# Sharp sidewalls in the lamellar mode relation, and what a thin liner changes

A lamellar grating repeats lines of width $a$ and spaces of width $b$ with period $p=a+b$ along $x$. Its modes obey

$$\cos(k_xp)=\cos(\beta_1a)\cos(\beta_2b)-\tfrac12\left(q+\tfrac1q\right)\sin(\beta_1a)\sin(\beta_2b),$$

with $\beta_i^2=k_0^2\varepsilon_i-\gamma^2$. Index 1 is the line, index 2 the space, and $\gamma$ is the propagation constant along the depth $z$. For TE (electric field along the lines) $q=\beta_1/\beta_2$; for TM (magnetic field along the lines) $q=\varepsilon_2\beta_1/(\varepsilon_1\beta_2)$.

The assumption examined here is that each sidewall is a sharp step from $\varepsilon_1$ to $\varepsilon_2$. A damascene line with a liner between metal and oxide breaks it.

**Premises kept throughout.** The media are nonmagnetic, isotropic and local, the sidewalls are vertical, and nothing varies along $y$. Fields carry the factor $e^{i\gamma z-i\omega t}$, and $k_0=2\pi/\lambda$.

## 1. Find the place where sharpness enters

Let $u(x)$ be the profile of $E_y$ in TE or $H_y$ in TM. Set $\sigma=1$ for TE and $\sigma=\varepsilon$ for TM, and define $v=u'/\sigma$. Maxwell's equations then read

$$u'=\sigma v,\qquad v'=-\frac{\beta^2}{\sigma}u .$$

Both $u$ and $v$ are continuous at a sidewall, because they are proportional to tangential field components.

**Stop and predict.** What matrix carries $(u,v)$ across a uniform layer of width $w$?

The system has the constant generator

$$A=\begin{pmatrix}0&\sigma\\-\beta^2/\sigma&0\end{pmatrix},\qquad A^2=-\beta^2\,\mathbb 1 ,$$

so the exponential series sums to

$$M=e^{wA}=\begin{pmatrix}C&X\\-Y&C\end{pmatrix},\quad C=\cos\beta w,\quad X=\frac{\sigma\sin\beta w}{\beta},\quad Y=\frac{\beta\sin\beta w}{\sigma}.$$

With sharp walls, the vector leaving the line is the vector entering the space. One period is therefore the product $M_2M_1$ of two matrices, with $w_1=a$ and $w_2=b$. **This is where the assumption enters:** no third matrix stands between them.

Each matrix has determinant 1. Bloch's theorem gives the product an eigenvalue $e^{ik_xp}$, so the other is $e^{-ik_xp}$, and half the trace equals $\cos(k_xp)$:

$$\cos(k_xp)=F(\gamma^2)\equiv C_1C_2-\tfrac12\left(X_1Y_2+X_2Y_1\right).$$

Inserting $X_i$ and $Y_i$ gives the opening relation, with $q=\sigma_2\beta_1/(\sigma_1\beta_2)$.

If $\beta^2<0$, write $\beta=i\kappa$. Then $C=\cosh\kappa w$, $X=\sigma\sinh(\kappa w)/\kappa$ and $Y=-\kappa\sinh(\kappa w)/\sigma$. All three are even in $\beta$, so the sign chosen for the square root has no effect.

## 2. Put the liner in

Keep the trench width $a$ fixed. Cover each sidewall, inside the trench, with a liner of thickness $t$ and permittivity $\varepsilon_l$. The metal now has width $a-2t$.

**Stop and predict.** Which matrix replaces $M_1$?

The wave crosses liner, metal and liner, so

$$M_1\;\longrightarrow\;e^{tA_l}\,e^{(a-2t)A_1}\,e^{tA_l}.$$

Half the trace of this product times $M_2$ gives the lined relation for any $t<a/2$. To obtain its first correction, expand in $t$. Since $A_1$ commutes with $M_1$, the loss of metal can be shared equally between the two sides:

$$M_1\;\longrightarrow\;M_1+t\left(\Delta M_1+M_1\Delta\right)+O(t^2),\qquad \Delta=A_l-A_1=\begin{pmatrix}0&s\\-g&0\end{pmatrix}.$$

The entries are

$$s=\sigma_l-\sigma_1,\qquad g=\frac{\beta_l^2}{\sigma_l}-\frac{\beta_1^2}{\sigma_1}.$$

| Polarization | $s$ | $g$ |
|---|---|---|
| TE | $0$ | $k_0^2(\varepsilon_l-\varepsilon_1)$ |
| TM | $\varepsilon_l-\varepsilon_1$ | $\gamma^2\left(1/\varepsilon_1-1/\varepsilon_l\right)$ |

In TM, Maxwell's equations give $E_z=iv/(\omega\varepsilon_0)$ and $D_x=\gamma u/\omega$. The entry $s$ multiplies $v$ and so acts through the tangential field $E_z$. The entry $g$ multiplies $u$ and so acts through the normal displacement $D_x$.

## 3. Take the trace

By cyclic permutation, half the trace changes by

$$\frac t2\,\mathrm{tr}\left[\Delta\,(M_1M_2+M_2M_1)\right].$$

**Stop and predict.** Which parts of the bracket $M_1M_2+M_2M_1$ survive?

Split each matrix as $M_i=C_i\mathbb 1+S_i$, where $S_i$ is off-diagonal. Then

$$M_1M_2+M_2M_1=2C_1S_2+2C_2S_1+(\text{a multiple of }\mathbb 1).$$

The multiple of the identity drops out because $\Delta$ has zero trace. For the rest, $\mathrm{tr}(\Delta S_i)=-(sY_i+gX_i)$. The corrected relation is

$$\boxed{\;\cos(k_xp)=F+tD+O(t^2),\quad D=-s\,(C_1Y_2+C_2Y_1)-g\,(C_1X_2+C_2X_1)\;}$$

**Check it yourself.** Let the liner be made of the space material. The space then widens to $b+2t$ while the metal narrows to $a-2t$, so $D$ must equal $2(\partial F/\partial b-\partial F/\partial a)$. Substituting $\sigma_l=\sigma_2$ and $\beta_l=\beta_2$ confirms this.

Now hold $k_x$ and $\omega$ fixed. At a simple root of the sharp relation, where $F'=dF/d(\gamma^2)\neq0$, the first shift is

$$\delta(\gamma^2)=-\frac{tD}{F'}.$$

For $\gamma\ne0$ the propagation constant itself shifts by $\delta\gamma=\delta(\gamma^2)/(2\gamma)$.

## 4. Size for a lined metal grating at 800 nm

Take a model damascene grating with $a=$ 100 nm, $b=$ 100 nm and a liner of $t=$ 2 nm, at $k_x=0$. The permittivities are assumed and real: −25 for the metal, 2.1 for the oxide and 6 for the liner. The numbers below belong to this lossless model.

**Stop and predict.** In TM, do the tangential and normal parts of the correction help or oppose each other?

The sharp relation has a TM root at $\gamma/k_0=$ 1.808. It lies above $\sqrt{\varepsilon_2}$, so the field is evanescent across both metal and oxide while the mode propagates along $z$. The contributions to $\delta\gamma/k_0$ are:

- tangential part, from $s$: 0.0352
- normal part, from $g$: −0.0180
- sum: 0.0172

They oppose each other. The tangential part is larger, and the liner raises $\gamma$ by 0.950 percent.

**Stop and predict.** TE has no $s$ term to compete with $g$. What happens to a TE mode that decays with depth?

The sharp relation has a TE root with negative $\gamma^2$. Writing $\gamma=i\mu$, the decay constant is $\mu/k_0=$ 2.16. The first-order change is $\delta\mu/k_0=$ −0.0970, or −4.49 percent. The mode reaches deeper.

To test the expansion, solve the lined relation of section 2 with its full matrix product and compare the shifts:

| Mode | $\gamma^2/k_0^2$, sharp walls | Shift, first order | Shift, full product |
|---|---|---|---|
| TM | 3.27 | 0.0621 | 0.0619 |
| TE | −4.67 | 0.419 | 0.408 |

The first-order shift differs from the full one by 0.36 percent in TM and by 2.8 percent in TE.

## 5. Can a changed width imitate the liner?

Suppose the sharp relation is kept and the mismatch is absorbed into the widths. Move each oxide wall into the trench by $w$, so that the space becomes $b+2w$ and the line $a-2w$. A negative $w$ narrows the space.

**Stop and predict.** Will TE and TM ask for the same $w$?

The check in section 3 gives the change of $F$ under this move as $wD_2$, where $D_2$ is $D$ evaluated with $\varepsilon_l=\varepsilon_2$. Matching it to $tD$ at the sharp root gives, when $D_2\neq0$,

$$w=t\,\frac{D}{D_2}.$$

In TE the field factors cancel:

$$w_{\mathrm{TE}}=t\,\frac{\varepsilon_l-\varepsilon_1}{\varepsilon_2-\varepsilon_1}.$$

In TM they remain, because $s$ and $g$ scale differently with the liner permittivity. The model gives

- $w_{\mathrm{TE}}=$ 2.29 nm, an apparent change of the space by 4.58 nm
- $w_{\mathrm{TM}}=$ −2.41 nm, an apparent change of the space by −4.81 nm

The signs differ. Interpreted with sharp walls, the TE mode reports a wider space and the TM mode a narrower one, although the trench has kept its width. No single value of $w$ reproduces both first-order shifts.

The TE and TM curves meet where the liner has the permittivity of the oxide; above it, $w_{\mathrm{TE}}$ rises slowly while $w_{\mathrm{TM}}$ falls through zero and becomes negative. Plotted is the apparent displacement $w$ of each wall against $\varepsilon_l$, so the apparent width of the space changes by $2w$. The liner thickness stays at $t=$ 2 nm, and the wavelength, the widths $a$ and $b$, and the permittivities of metal and oxide keep the values of section 4.

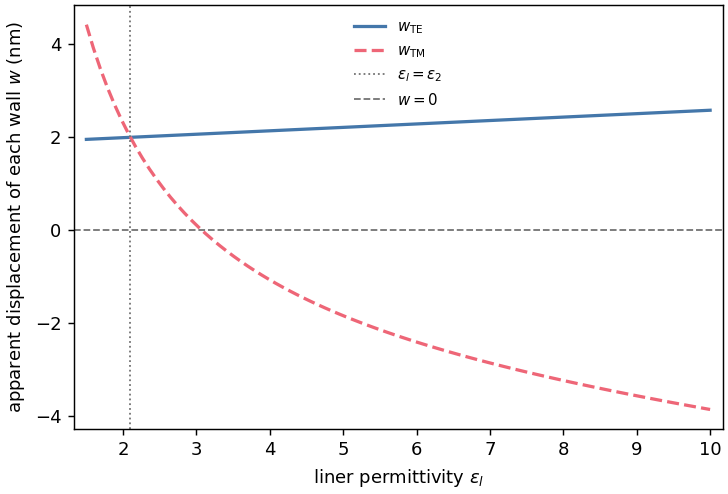

